\section{Impurity resistivity from phase shifts: limits and scaling}

\subsection{Premises and general formula}

SI units are used, and $e>0$ is the elementary charge. The host is a free-electron gas of density $n$, electron mass $m$ and Fermi wavevector $k_F=(3\pi^2n)^{1/3}$. Impurities of density $n_i$ scatter independently and elastically through spherical potentials. The phase shifts $\delta_l$ are taken at the Fermi level and are positive for attraction. With $\mu=\cos\theta$, the scattering amplitude is
\begin{equation}
f(\mu)=\frac1{k_F}\sum_{l=0}^{\infty}(2l+1)e^{i\delta_l}\sin\delta_l\,P_l(\mu).
\end{equation}
The Boltzmann equation gives $\rho_i=m/(ne^2\tau)$ with
\begin{equation}
\frac1\tau=n_i\frac{\hbar k_F}{m}\sigma_{\rm tr},\qquad
\sigma_{\rm tr}=2\pi\int_{-1}^{1}(1-\mu)|f|^2\,d\mu .
\end{equation}
Orthogonality of the $P_l$ and $\int_{-1}^{1}\mu P_{l-1}P_l\,d\mu=2l/(4l^2-1)$ turn the integral into
\begin{equation}
\sigma_{\rm tr}=\frac{4\pi}{k_F^2}\sum_{l=1}^{\infty}l\left[\sin^2\delta_{l-1}+\sin^2\delta_l-2\sin\delta_{l-1}\sin\delta_l\cos(\delta_{l-1}-\delta_l)\right].
\end{equation}
The bracket equals $\sin^2(\delta_{l-1}-\delta_l)$, so
\begin{equation}
\rho_i=\frac{4\pi\hbar n_i}{ne^2k_F}\,S,\qquad S=\sum_{l=1}^{\infty}l\sin^2(\delta_{l-1}-\delta_l).
\end{equation}

\subsection{Dimensional analysis and a model for the phases}

Let each impurity be a point charge $Ze$, with $Z>0$, screened by the host. The quantities $\rho_i,\hbar,e,\varepsilon_0,m,n,n_i$ involve four base dimensions and hence form three dimensionless groups; $Z$ is a fourth. With $a_0=4\pi\varepsilon_0\hbar^2/(me^2)$, choose $\rho_ie^2/(\hbar a_0)$, $c=n_i/n$ and
\begin{equation}
y=\frac1{\pi k_Fa_0}.
\end{equation}
The general formula then reads
\begin{equation}
\rho_i=\frac{4\pi^2\hbar a_0}{e^2}\,c\,y\,S(y,Z).
\end{equation}

Thomas--Fermi screening fixes $S$. The potential energy is $V=-Ze^2e^{-\kappa r}/(4\pi\varepsilon_0r)$ with $\kappa^2=4k_F/(\pi a_0)=4yk_F^2$. The first-order phase shifts are
\begin{equation}
\delta_l=-\frac{2mk_F}{\hbar^2}\int_0^\infty V j_l^2(k_Fr)\,r^2dr=\pi Zy\,Q_l(z),\qquad z=1+2y,
\end{equation}
where $Q_l$ is the Legendre function of the second kind for $z>1$. Heine's expansion $\sum_l(2l+1)Q_l(z)P_l(\mu)=1/(z-\mu)$ at $\mu=1$ gives
\begin{equation}
\frac2\pi\sum_{l=0}^{\infty}(2l+1)\delta_l=\frac2\pi\,\pi Zy\,\frac1{2y}=Z .
\end{equation}
These phases therefore satisfy the Friedel sum rule at every $y$ and $Z$. They are adopted below as the definition of the model, also where they are not small.

\subsection{Small and large excess charge}

Write $\Delta_l=\delta_{l-1}-\delta_l$. For small $Z$, $\sin^2\Delta_l=\Delta_l^2-\Delta_l^4/3+\dots$, and
\begin{equation}
S=S_B-\frac13\sum_{l=1}^{\infty}l\Delta_l^4+O(Z^6),\qquad S_B=\sum_{l=1}^{\infty}l\Delta_l^2 .
\end{equation}
The first-order amplitude is $\pi Zy/[k_F(z-\mu)]$. Its transport integral sums $S_B$:
\begin{equation}
S_B=\frac{\pi^2Z^2y^2}{2}\int_{-1}^{1}\frac{1-\mu}{(1+2y-\mu)^2}d\mu
=\frac{\pi^2Z^2y^2}{2}\left[\ln\!\left(1+\frac1y\right)-\frac1{1+y}\right].
\end{equation}
The resistivity thus starts as $Z^2$, with a negative correction of order $Z^4$.

The correction can be bounded. The derivative relations of the $Q_l$ give
\begin{equation}
\frac{d}{dz}(Q_{l-1}-Q_l)=-\frac{l(Q_{l-1}+Q_l)}{z+1}<0 .
\end{equation}
As $z\to1^+$, $Q_l=\frac12\ln[2/(z-1)]-\sum_{j=1}^{l}1/j+o(1)$, so the difference starts at $1/l$; it falls to zero as $z\to\infty$. Hence $0<\Delta_l<\pi Zy/l$. Because $0\le x^2-\sin^2x\le x^4/3$,
\begin{equation}
0\le S_B-S\le\frac{\zeta(3)}3(\pi Zy)^4 .
\end{equation}

The crossover out of the $Z^2$ law is defined by $\Delta_1=1$. From $Q_0=\frac12\ln(1+1/y)$ and $Q_1=zQ_0-1$,
\begin{equation}
\Delta_1=\pi Zy\left[1-y\ln\!\left(1+\frac1y\right)\right],\qquad
Z_\times=\frac{1}{\pi y\,[1-y\ln(1+1/y)]}.
\end{equation}
As $y\to\infty$, $Z_\times\to2/\pi$. The behaviour for larger $Z$ in this limit follows from the low-density expansion below.

\subsection{High and low electron density}

\emph{High density, $y\to0$.} Expansion of $S_B$, with the bound on $S_B-S$, gives
\begin{equation}
S=\frac{\pi^2Z^2y^2}{2}\left[\ln\frac1y-1+2y+O(y^2)\right].
\end{equation}
Since $y\propto n^{-1/3}$, at fixed $c$ and $Z$ the resistivity scales as $n^{-1}[\ln(1/y)-1]$ to leading order.

\emph{Low density, $y\to\infty$.} Here $\Delta_1=(\pi Z/2)[1-2/(3y)+O(y^{-2})]$ and $\delta_1=\pi Z/(12y)+O(y^{-2})$. At fixed $Z$,
\begin{equation}
S=\sin^2\frac{\pi Z}{2}-\frac{\pi Z}{3y}\sin\pi Z+O(y^{-2}).
\end{equation}
The leading term comes from the $s$ wave. It is bounded by 1, has period 2 in $Z$ and vanishes at even $Z$. Away from even $Z$, $\rho_i\propto n^{-1/3}$ at fixed $c$. The first correction is proportional to $Z/y$ times a bounded factor, so large $Z$ requires correspondingly larger $y$.

For $Z=1$ the first correction vanishes. The deficit $\pi/2-\Delta_1=\pi/(3y)$ lowers the $l=1$ term by $\pi^2/(9y^2)$, and the $l=2$ term adds $2\delta_1^2=\pi^2/(72y^2)$:
\begin{equation}
S=1-\frac{7\pi^2}{72y^2}+O(y^{-3}).
\end{equation}
A density crossover for $Z=1$ is defined by $S=1/2$, half the low-density limit. A root lies at $y_h=0.567$, or $n_h=40.3\ \mathrm{nm}^{-3}$.

The full sum $S$ is compared with the $Z^2$ law $S_B$ in the figure, as a function of $y$ at fixed $Z=1$. The two curves merge at high density (small $y$), but towards low density $S_B$ rises past 1 while $S$ levels off towards its limit 1. The vertical line marks the density crossover $y_h$, where $S=1/2$.

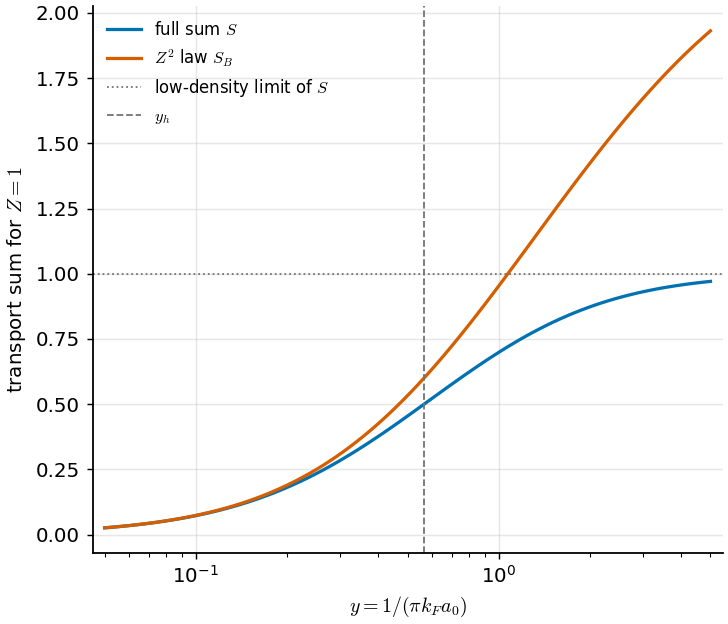

\begin{center}
\begin{tabular}{cccc}
$y$ & $S$ for $Z=1$ & expansion & regime\\ \hline
0.1 & 0.0724 & 0.0741 & high density\\
5 & 0.971 & 0.962 & low density
\end{tabular}
\end{center}

\subsection{Small and large concentration}

Under the premise of independent impurities, $\rho_i=rc$ with a slope $r$ independent of $c$. Let the host also have an isotropic relaxation rate that is independent of $c$ and gives resistivity $\rho_b$. The rates add, so
\begin{equation}
\rho=\rho_b+rc=\rho_b\left(1+\frac c{c_\times}\right)=rc\left(1+\frac{c_\times}{c}\right),\qquad c_\times=\frac{\rho_b}{r}.
\end{equation}
The second form displays the correction for $c\ll c_\times$, the third that for $c\gg c_\times$. The impurity mean free path $\ell=1/(n_i\sigma_{\rm tr})$ obeys
\begin{equation}
k_F\ell=\frac{3\pi}{4cS}.
\end{equation}
The condition $k_F\ell=1$ would thus be reached at $c=3\pi/(4S)$.

\subsection{Numbers for a model of 1 atomic percent Zn in Cu}

The model host has one conduction electron per site, an assumed density $n=85\ \mathrm{nm}^{-3}$ and the free-electron mass. The impurity has an assumed excess charge $Z=1$, and $c=0.01$. The results belong to this model and are not material values for the alloy.

The density gives $k_F=13.6\ \mathrm{nm}^{-1}$ and $y=0.442$. The first three phase shifts are $\delta_0=0.821$, $\delta_1=0.158$ and $\delta_2=0.0364$ rad. The sum is $S=0.411$, whereas the $Z^2$ law gives $S_B=0.472$. The impurity resistivity is
\begin{equation}
\rho_i=1.56\ \mu\Omega\,\mathrm{cm}.
\end{equation}
The host lies on the high-density side of the crossover, $y<y_h$, and its charge crossover is $Z_\times=1.51$, above the assumed $Z=1$.

For an assumed background $\rho_b=2\ \mu\Omega\,\mathrm{cm}$, the crossover concentration is $c_\times=1.28$ atomic percent and the total resistivity at $c=0.01$ is $3.56\ \mu\Omega\,\mathrm{cm}$. The impurities alone give $k_F\ell=574$, or $\ell=42.2$ nm.